\section*{Question: where does smoothness enter the haze formula?}

The haze of an opaque wafer, the fraction of incident power scattered into a collector, is given as
\begin{equation}
H_1=R_0\left(\frac{4\pi s\cos\theta}{\lambda}\right)^2 ,
\label{eq:haze}
\end{equation}
with $R_0$ the flat-surface reflectance, $\theta$ the angle of incidence from the normal, $\lambda$ the wavelength and $s$ the rms roughness within the collected band of spatial frequencies. Where is $s\ll\lambda$ used, and how large is the first correction for polished silicon with $s=0.2$ nm at 355 nm?

\section*{Answer}

Smoothness enters when a series in the phase variance is truncated. That variance contains the \emph{total} rms roughness $\sigma$, so roughness outside the band affects the correction.

\textbf{Premises.} Let the height $h$ be a stationary, zero-mean Gaussian field with covariance $\sigma^2c(\boldsymbol\rho)$, where $c(0)=1$ and $c$ decays to zero with separation $\boldsymbol\rho$. Model near-specular scatter by a phase screen: the flat wafer's reflected field is multiplied by $e^{iqh}$, where $q=4\pi\cos\theta/\lambda$ is the change in normal wavevector on reflection. The collector accepts a band $B$ of in-plane wavevector transfers $\mathbf K$, excluding $\mathbf K=0$.

\textbf{Where the assumption enters.} The height difference $\Delta h$ between two points is Gaussian with variance $2\sigma^2(1-c)$. With $g=q^2\sigma^2$,
\begin{equation}
\left\langle e^{iq\Delta h}\right\rangle=e^{-g(1-c)}=e^{-g}\sum_{n=0}^{\infty}\frac{g^nc^n}{n!}.
\end{equation}
By the Wiener--Khinchin theorem, its Fourier transform distributes the reflected power over $\mathbf K$. The $n=0$ term is the specular beam; the others give
\begin{equation}
H=R_0e^{-g}\sum_{n=1}^{\infty}\frac{g^nf_n}{n!},\qquad
f_n=\int_B\frac{d^2K}{(2\pi)^2}\int d^2\rho\;c^n e^{-i\mathbf K\cdot\boldsymbol\rho}.
\label{eq:series}
\end{equation}
The spectrum of $c^n$ is an $n$-fold convolution of a nonnegative, normalised spectrum, so $0\le f_n\le1$. By definition $s^2=f_1\sigma^2$. Keeping the term linear in $g$ gives $R_0gf_1=R_0q^2s^2$, which is Eq.~\eqref{eq:haze}.

\textbf{First correction.} Expanding Eq.~\eqref{eq:series} one order further,
\begin{equation}
\frac{H}{H_1}=1+\delta+E,\qquad
\delta=g\left(\frac{f_2}{2f_1}-1\right).
\label{eq:delta}
\end{equation}
The negative term is attenuation of the first-order scatter by roughness of all frequencies. The positive term comes from pairs of roughness components whose wavevectors add up to a point in $B$. If all diffuse light is collected, $f_n=1$, so $H=R_0(1-e^{-g})$ and $\delta=-g/2$.

Taylor's theorem bounds the remainder $E$. The terms $n=1$, $n=2$ and $n\ge3$ leave remainders in $H/R_0$ within $[0,g^3/2]$, $[-g^3/2,0]$ and $[0,g^3/6]$, respectively. Dividing by $gf_1$,
\begin{equation}
|E|\le E_{\max}=\frac{2g^2}{3f_1}.
\end{equation}

\textbf{Size for your wafer.} At normal incidence $H_1/R_0=50.1$ ppm. Since $R_0$ cancels in $\delta$, no optical constant of silicon is needed, but a spectrum and a collector are. Assume $c=e^{-\rho^2/\ell^2}$ and an annular collector whose polar angles have sines from $u_1=0.03$ to $u_2=0.15$. The transform of $c^n$ is $(\pi\ell^2/n)\,e^{-K^2\ell^2/4n}$, so
\begin{equation}
f_n=e^{-K_1^2\ell^2/4n}-e^{-K_2^2\ell^2/4n},\qquad K_j=\frac{2\pi u_j}{\lambda}.
\end{equation}
Holding $s$ fixed, two assumed correlation lengths $\ell$ give:

\begin{center}
\begin{tabular}{cccccc}
$\ell$ (nm) & $f_1$ & $f_2$ & $\sigma$ (nm) & $\delta$ (ppm) & $E_{\max}$ (ppm)\\
\hline
2000 & 0.753 & 0.839 & 0.23 & $-29.5$ & 0.0039\\
6000 & 0.079 & 0.281 & 0.71 & $493$ & 3.4
\end{tabular}
\end{center}

The two model surfaces share the same $H_1$, yet their corrections have opposite signs. The second carries most of its height variance at frequencies below the band and has $f_2>2f_1$, so the gain outweighs the attenuation. For both, dropping the smoothness assumption changes the phase-screen haze by less than one part in a thousand.

The correction $\delta$ changes sign near $\ell=4400$ nm, where $f_2=2f_1$: attenuation wins for shorter correlation lengths and the gain for longer ones. The figure shows $\delta$ and its two parts, $gf_2/2f_1$ and $-g$, against $\ell$ for the same collector at normal incidence, with $s=0.2$ nm and $\lambda=355$ nm held fixed, so that $H_1$ is the same throughout. The attenuation grows toward both ends because more of the roughness lies outside the band, and the same $s$ then requires a larger $\sigma$.

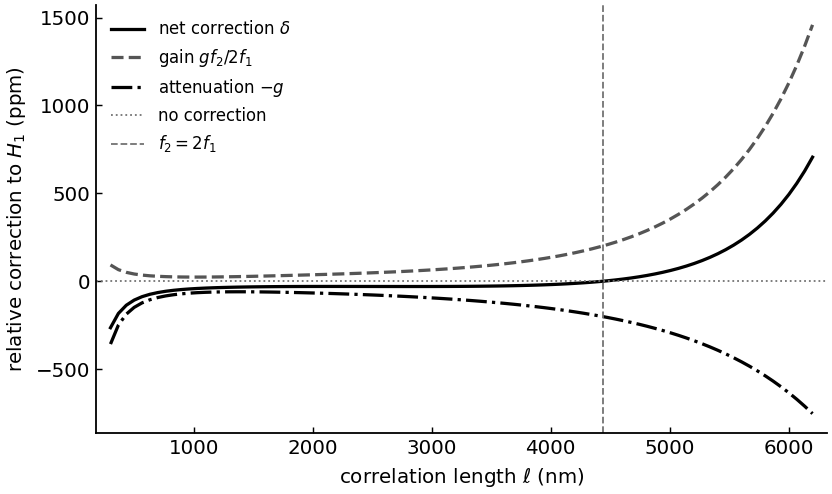

